# Optimum voltage derating at fixed on-resistance

Raising the breakdown voltage $V_B$ of a switch above its operating voltage $V$ lowers the cosmic-ray failure rate per area. At fixed on-resistance it also enlarges the chip. A model with one drift layer and one free design variable, $V_B$, shows where the two effects balance.

## Premises

The switch blocks a constant link voltage $V$, with $V_B \ge V$. Its failure rate per area is

$$\lambda = K\exp\left[-B\left(1-\frac{V}{V_B}\right)\right],$$

where $K>0$ and $B>0$ are the same for all designs. Failures at different places on the chip are independent, so the total rate is $\Lambda=\lambda A$ for active area $A$.

The drift layer has uniform donor density $N$, fully ionised, and thickness $W$. At breakdown the field equals $E_c$ at the blocking contact and falls to zero at the far side of the layer. The built-in potential is set to zero. The drift layer supplies the whole on-resistance $R$, with electron density $N$ and mobility $\mu$. Both $E_c$ and $\mu$ are independent of $N$.

## The drift layer gives the exponent 2

Let $z$ be the distance from the blocking contact, $q$ the elementary charge and $\varepsilon$ the permittivity. Poisson's equation gives the field magnitude

$$E(z)=E_c-\frac{qNz}{\varepsilon}.$$

The condition $E(W)=0$ and the area under this triangle, $V_B=E_cW/2$, fix the layer:

$$W=\frac{2V_B}{E_c},\qquad N=\frac{\varepsilon E_c^2}{2qV_B}.$$

The specific on-resistance is therefore

$$RA=\frac{W}{q\mu N}=\frac{4V_B^2}{\mu\varepsilon E_c^3}.$$

One factor of $V_B$ comes from the thickness and the other from the lower doping. At fixed $R$, the area grows as $V_B^2$.

## Closed-form optimum

Multiplying the area by the rate per area gives

$$\Lambda(V_B)=\frac{4KV_B^2}{\mu\varepsilon E_c^3R}\exp\left[-B\left(1-\frac{V}{V_B}\right)\right].$$

Its logarithmic slope is

$$\frac{d\ln\Lambda}{d\ln V_B}=2-\frac{BV}{V_B}.$$

The 2 is the cost in area; the other term is the gain in ruggedness. For $B>2$ the slope is negative below $V_B=BV/2$ and positive above it. The minimum is thus

$$\frac{V_B^*}{V}=\frac{B}{2},\qquad \Lambda_{\min}=\frac{KB^2V^2}{\mu\varepsilon E_c^3R}\,e^{2-B}.$$

The quantities $K$, $\mu$, $\varepsilon$, $E_c$ and $R$ enter $\Lambda$ as a common factor, so they do not shift the optimum.

## Numbers for a gallium oxide model switch

Take a β-Ga₂O₃ layer whose normal lies along $a^*$, the direction perpendicular to the (100) planes. The static relative permittivity along $a^*$ is 10.2 at room temperature (compiled value, Gopalan 2020). The link voltage is 3 kV and the required on-resistance is 0.1 Ω. The assumed parameters are $B=$ 6, $E_c=$ 5 × 10⁶ V/cm and $\mu=$ 100 cm²/(V s). The results below belong to this model, not to the material.

The optimum is $V_B^*=$ 9 kV, or $V_B^*/V=$ 3. It requires $W=$ 36 µm, $N=$ 7.83 × 10¹⁵ cm⁻³ and $A=$ 28.7 mm².

| $V_B/V$ | $V_B$ (kV) | $A$ (mm²) | $\lambda/K$ | $\Lambda/\Lambda_{\min}$ |
|---|---|---|---|---|
| 1 | 3 | 3.19 | 1 | 6.07 |
| 2 | 6 | 12.8 | 0.0498 | 1.21 |
| 3 | 9 | 28.7 | 0.0183 | 1 |
| 4 | 12 | 51.0 | 0.0111 | 1.08 |
| 6 | 18 | 115 | 0.00674 | 1.47 |

Doubling $V_B$ from $3V$ multiplies the rate per area by 0.368, but the area by 4. The total rate changes by their product, 1.47: the extra derating makes the switch less reliable.

$V_B/V$ runs from 1 to 6 in the plot, at fixed $V$, $R$ and $B=$ 6; the area, the rate per area and the total rate are each divided by their value at the optimum. Below $V_B/V=$ 3 the fall in $\lambda$ outweighs the growth of $A$, and above it the growth of $A$ prevails. The total rate therefore has its minimum there, and within the plotted range it climbs much higher on the low-voltage side than on the high-voltage side.

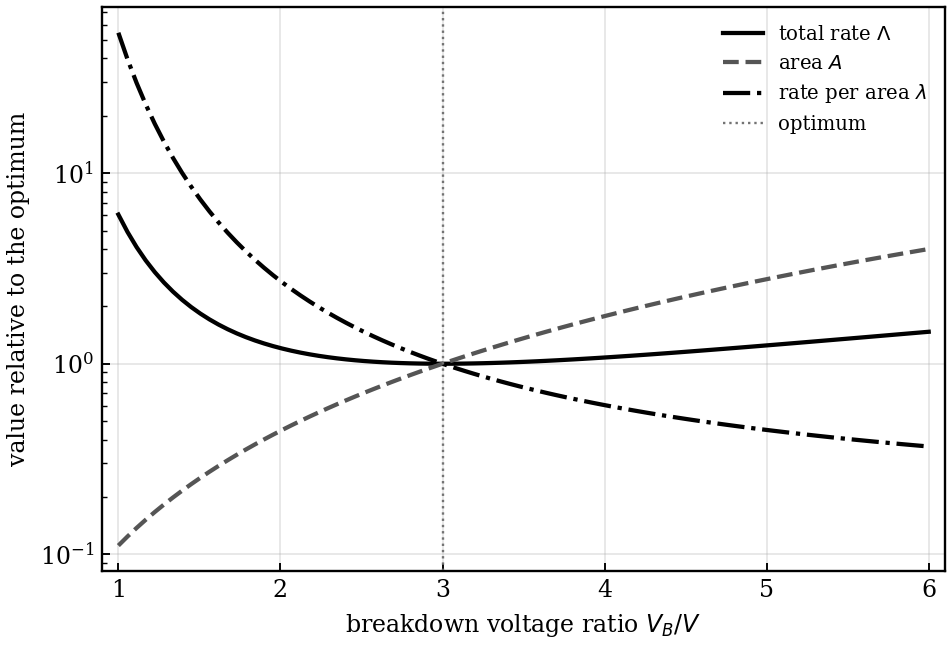

## Comparison with the general statement

Now let the specific resistance be $RA=cV_B^m$, with $c>0$ and $m>0$ independent of $V_B$. The same steps give

$$\Lambda=\frac{Kc}{R}V_B^m\exp\left[-B\left(1-\frac{V}{V_B}\right)\right],\qquad \frac{d\ln\Lambda}{d\ln V_B}=m-\frac{BV}{V_B}.$$

For $B>m$ the optimum is

$$\boxed{\frac{V_B^*}{V}=\frac{B}{m}}$$

The drift-layer model is the case $m=2$. To compare any design with the optimum, set $u=V_B^*/V_B$. Then

$$\frac{\Lambda}{\Lambda_{\min}}=\left(\frac{e^{u-1}}{u}\right)^m\ge 1.$$

The inequality holds because the convex curve $e^{u-1}$ lies above its tangent $u$ at $u=1$. Equality requires $u=1$, so the minimum is unique.

If $B\le m$, the slope is positive for every $V_B>V$. The lowest total rate within $V_B\ge V$ then lies at $V_B=V$, and any derating raises it.

The exponent matters for design. With an assumed $m=$ 2.5 and the same $B$ and $V$, the optimum moves to 7.20 kV. A steeper rise of specific resistance makes derating more costly in area and lowers the best breakdown voltage.